\textbf{Student:} An amorphous carbon-rich dielectric has traps at many depths. Why should its leakage follow a single power of the voltage?

\textbf{Lecturer:} The power follows from an exponential trap spectrum. The film lies between a cathode at $x=0$ and an anode at $x=L$. These are the premises:
\begin{enumerate}
\item The problem is one-dimensional and steady. Electrons carry the current, empty traps are neutral, and there is no other fixed charge.
\item Transport is by drift with constant mobility $\mu$. Diffusion is left out, and the field does not alter the traps.
\item The cathode supplies enough electrons that the field vanishes there.
\item At each $x$, free and trapped electrons share one quasi-Fermi level, at depth $\Phi(x)$ below the conduction edge, with $\Phi\gg kT$.
\item The free density $n$ is much smaller than the trapped density $n_t$.
\end{enumerate}
Here $q>0$ is the elementary charge, $\varepsilon$ the absolute permittivity, $N_c$ the effective density of conduction states and $k$ Boltzmann's constant. With $E$ the depth below the conduction edge, the traps per volume and energy are
\begin{equation}
g(E)=\frac{N_t}{kT_t}\,e^{-E/kT_t},\qquad E\ge 0,\qquad l=\frac{T_t}{T}>1 .
\end{equation}
The integral of $g$ over all depths is $N_t$, so $N_t$ is the total trap density.

\textbf{Student:} How many traps are filled?

\textbf{Lecturer:} Take a sharp step first: traps deeper than $\Phi$ are full and shallower ones are empty. Then
\begin{equation}
n_t=\int_\Phi^\infty g(E)\,dE=N_t\,e^{-\Phi/kT_t},\qquad n=N_c\,e^{-\Phi/kT}.
\end{equation}
The second relation is the Boltzmann form, allowed by $\Phi\gg kT$. Since $1/kT=l/kT_t$, eliminating $\Phi$ gives
\begin{equation}
n=N_c\left(\frac{n_t}{N_t}\right)^{l}.
\end{equation}

\textbf{Student:} I object. You use a thermal tail for the free electrons and a sharp step for the traps. That is inconsistent.

\textbf{Lecturer:} Then let us keep the Fermi function for the traps and see what changes. With $u=(E-\Phi)/kT$,
\begin{equation}
n_t=\frac{N_t}{l}\,e^{-\Phi/kT_t}\int_{-\Phi/kT}^{\infty}\frac{e^{-u/l}}{1+e^{-u}}\,du .
\end{equation}
For large negative $u$ the integrand behaves as $e^{(1-1/l)u}$. It decays because $l>1$, so for $\Phi/kT\to\infty$ the lower limit may be moved to $-\infty$. The integral is then $\pi/\sin(\pi/l)$, and
\begin{equation}
n_t=S\,N_t\,e^{-\Phi/kT_t},\qquad S=\frac{\pi/l}{\sin(\pi/l)} .
\end{equation}
Thermal smearing therefore replaces $N_t$ by $SN_t$. We can finish with the step and make this replacement at the end.

\textbf{Student:} Fine. Now the field. Electrons are negative, so where do the signs go?

\textbf{Lecturer:} Into the definitions. The electric field points from anode to cathode, towards $-x$. Let $F\ge0$ be its magnitude, so that $E_x=-F$. Gauss's law, $\varepsilon\,dE_x/dx=-q(n+n_t)$, becomes, with $n\ll n_t$,
\begin{equation}
\varepsilon\frac{dF}{dx}=q\,n_t .
\end{equation}
Let $J$ be the magnitude of the current density and $V$ the anode potential relative to the cathode. Then
\begin{equation}
J=q\mu nF,\qquad V=\int_0^L F\,dx .
\end{equation}
Charge conservation in the steady state makes $J$ independent of $x$.

\textbf{Student:} But $n$, $n_t$ and $F$ all vary with $x$.

\textbf{Lecturer:} They reduce to one unknown. Gauss's law gives $n_t=(\varepsilon/q)\,dF/dx$. Put this into the relation between $n$ and $n_t$, and then into the current:
\begin{equation}
J=q\mu N_c\left(\frac{\varepsilon}{qN_t}\right)^{l}F\left(\frac{dF}{dx}\right)^{l}.
\end{equation}
Taking the $l$-th root separates the variables:
\begin{equation}
F^{1/l}\frac{dF}{dx}=B,\qquad
B=\frac{qN_t}{\varepsilon}\left(\frac{J}{q\mu N_c}\right)^{1/l}.
\end{equation}
Because $J$ is constant, so is $B$. Integrating from $F(0)=0$,
\begin{equation}
\frac{l}{l+1}F^{(l+1)/l}=Bx
\quad\Longrightarrow\quad
F(x)=\left(\frac{l+1}{l}\,Bx\right)^{l/(l+1)} .
\end{equation}
A second integration gives the voltage:
\begin{equation}
V=\left(\frac{l+1}{l}\,B\right)^{l/(l+1)}\frac{l+1}{2l+1}\,L^{(2l+1)/(l+1)} .
\end{equation}

\textbf{Student:} And $J$ is hidden inside $B$.

\textbf{Lecturer:} So isolate it. Multiply by $(2l+1)/(l+1)$, raise both sides to the power $l+1$, and solve for $B^l$:
\begin{equation}
B^l=\left(\frac{l}{l+1}\right)^l\left(\frac{2l+1}{l+1}\right)^{l+1}\frac{V^{l+1}}{L^{2l+1}} .
\end{equation}
The definition of $B$ gives $J=q\mu N_c(\varepsilon/qN_t)^lB^l$. Hence
\begin{equation}
\boxed{J=q^{1-l}\mu N_c\left(\frac{2l+1}{l+1}\right)^{l+1}
\left(\frac{l\,\varepsilon}{(l+1)N_t}\right)^{l}\frac{V^{l+1}}{L^{2l+1}}}
\end{equation}

\textbf{Student:} A negative power of the charge looks suspicious. Do the units even work?

\textbf{Lecturer:} Regroup the factors:
\begin{equation}
J=q\mu\,\underbrace{N_c\,r^{\,l}}_{n(L)}\;\underbrace{\frac{2l+1}{l+1}\frac{V}{L}}_{F(L)},\qquad
r=\frac{l(2l+1)}{(l+1)^2}\,\frac{\varepsilon V}{qN_tL^2}.
\end{equation}
The number $r=n_t(L)/N_t$ is dimensionless. It is the filled fraction of the traps at the anode. What remains is charge times mobility times density times field, which is a current density.

\textbf{Student:} There is still trouble at the cathode. If $F$ goes to zero there and $J$ is constant, $n$ diverges. Your premise $n\ll n_t$ must fail.

\textbf{Lecturer:} It does, and the solution says where. From $n\propto 1/F$ and $n_t\propto dF/dx$,
\begin{equation}
\frac{n}{n_t}=\frac{n(L)}{n_t(L)}\left(\frac{L}{x}\right)^{(l-1)/(l+1)} .
\end{equation}
The ratio reaches one at
\begin{equation}
x_f=L\left(\frac{n(L)}{n_t(L)}\right)^{(l+1)/(l-1)} .
\end{equation}
The boxed law extends the trap relation through this layer down to $x=0$. We can compute its thickness in the example.

\textbf{Student:} And the smearing?

\textbf{Lecturer:} Replacing $N_t$ by $SN_t$ multiplies the current by $S^{-l}$. Expanding the sine for large $l$ gives
\begin{equation}
\ln S=\frac{\pi^2}{6l^2}+O(l^{-4}),\qquad
S^{-l}=\exp\left[-\frac{\pi^2}{6l}+O(l^{-3})\right].
\end{equation}
At fixed $T_t$, cooling raises $l$, and $S^{-l}$ tends to one as $T\to0$. The step result is thus the low-temperature form of this factor.

\textbf{Student:} Then give me numbers for a cold film.

\textbf{Lecturer:} Take a model carbon-rich dielectric of thickness 100 nm at 100 K, under 5 V. The material parameters are all assumed:
\begin{itemize}
\item relative permittivity 2.7;
\item trap temperature $T_t$ of 500 K;
\item total trap density $N_t$ of 10¹⁹ cm$^{-3}$;
\item effective density of states $N_c$ of 10²⁰ cm$^{-3}$;
\item mobility $\mu$ of 0.01 cm$^2$\,V$^{-1}$\,s$^{-1}$.
\end{itemize}
The temperature ratio $l$ is 5. The filled fraction $r$ at the anode is 0.0114, so the trapped density there is 1.14 × 10¹⁷ cm$^{-3}$ and the free density is 1.92 × 10¹⁰ cm$^{-3}$. The field at the anode is 0.917 MV/cm. The boxed law gives

\begin{center}
$J$ = 2.83 × 10⁻⁵ A\,cm$^{-2}$.
\end{center}

\textbf{Student:} And if I insist on the Fermi function?

\textbf{Lecturer:} The factor $S^{-l}$ is 0.716, which lowers the current density to 2.02 × 10⁻⁵ A\,cm$^{-2}$.

\textbf{Student:} Now the premises. Do these numbers respect them?

\textbf{Lecturer:} In the step solution, $\Phi/kT$ at the anode is 22.4 and $n/n_t$ is 1.69 × 10⁻⁷. At 1 nm from the cathode the same quantities are 18.5 and 3.64 × 10⁻⁶. The distance $x_f$ is 6.93 × 10⁻⁹ nm, less than the Bohr radius. The solution places a fraction 2.37 × 10⁻¹⁹ of the voltage across that layer.

\textbf{Student:} So what happens if I double the voltage?

\textbf{Lecturer:} With everything else fixed, the current density rises by $2^{l+1}$, which here is a factor of 64. The smearing factor does not depend on $V$, so it leaves this ratio unchanged.

The colder the film, the smaller its current and the more steeply it rises with voltage, as the boxed law shows when plotted on logarithmic axes for 100 K, 150 K and 200 K. The thickness is 100 nm, and $T_t$, $N_t$, $N_c$, $\mu$ and the permittivity keep their values from the example. Each line is straight with slope $l+1$, which falls from 6 at the lowest temperature to 3.5 at the highest.

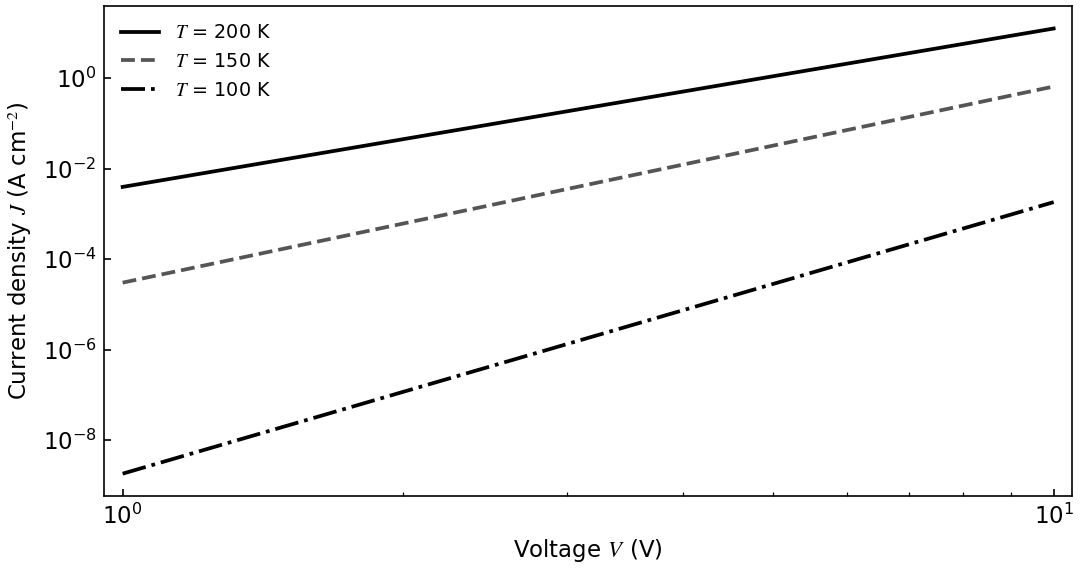

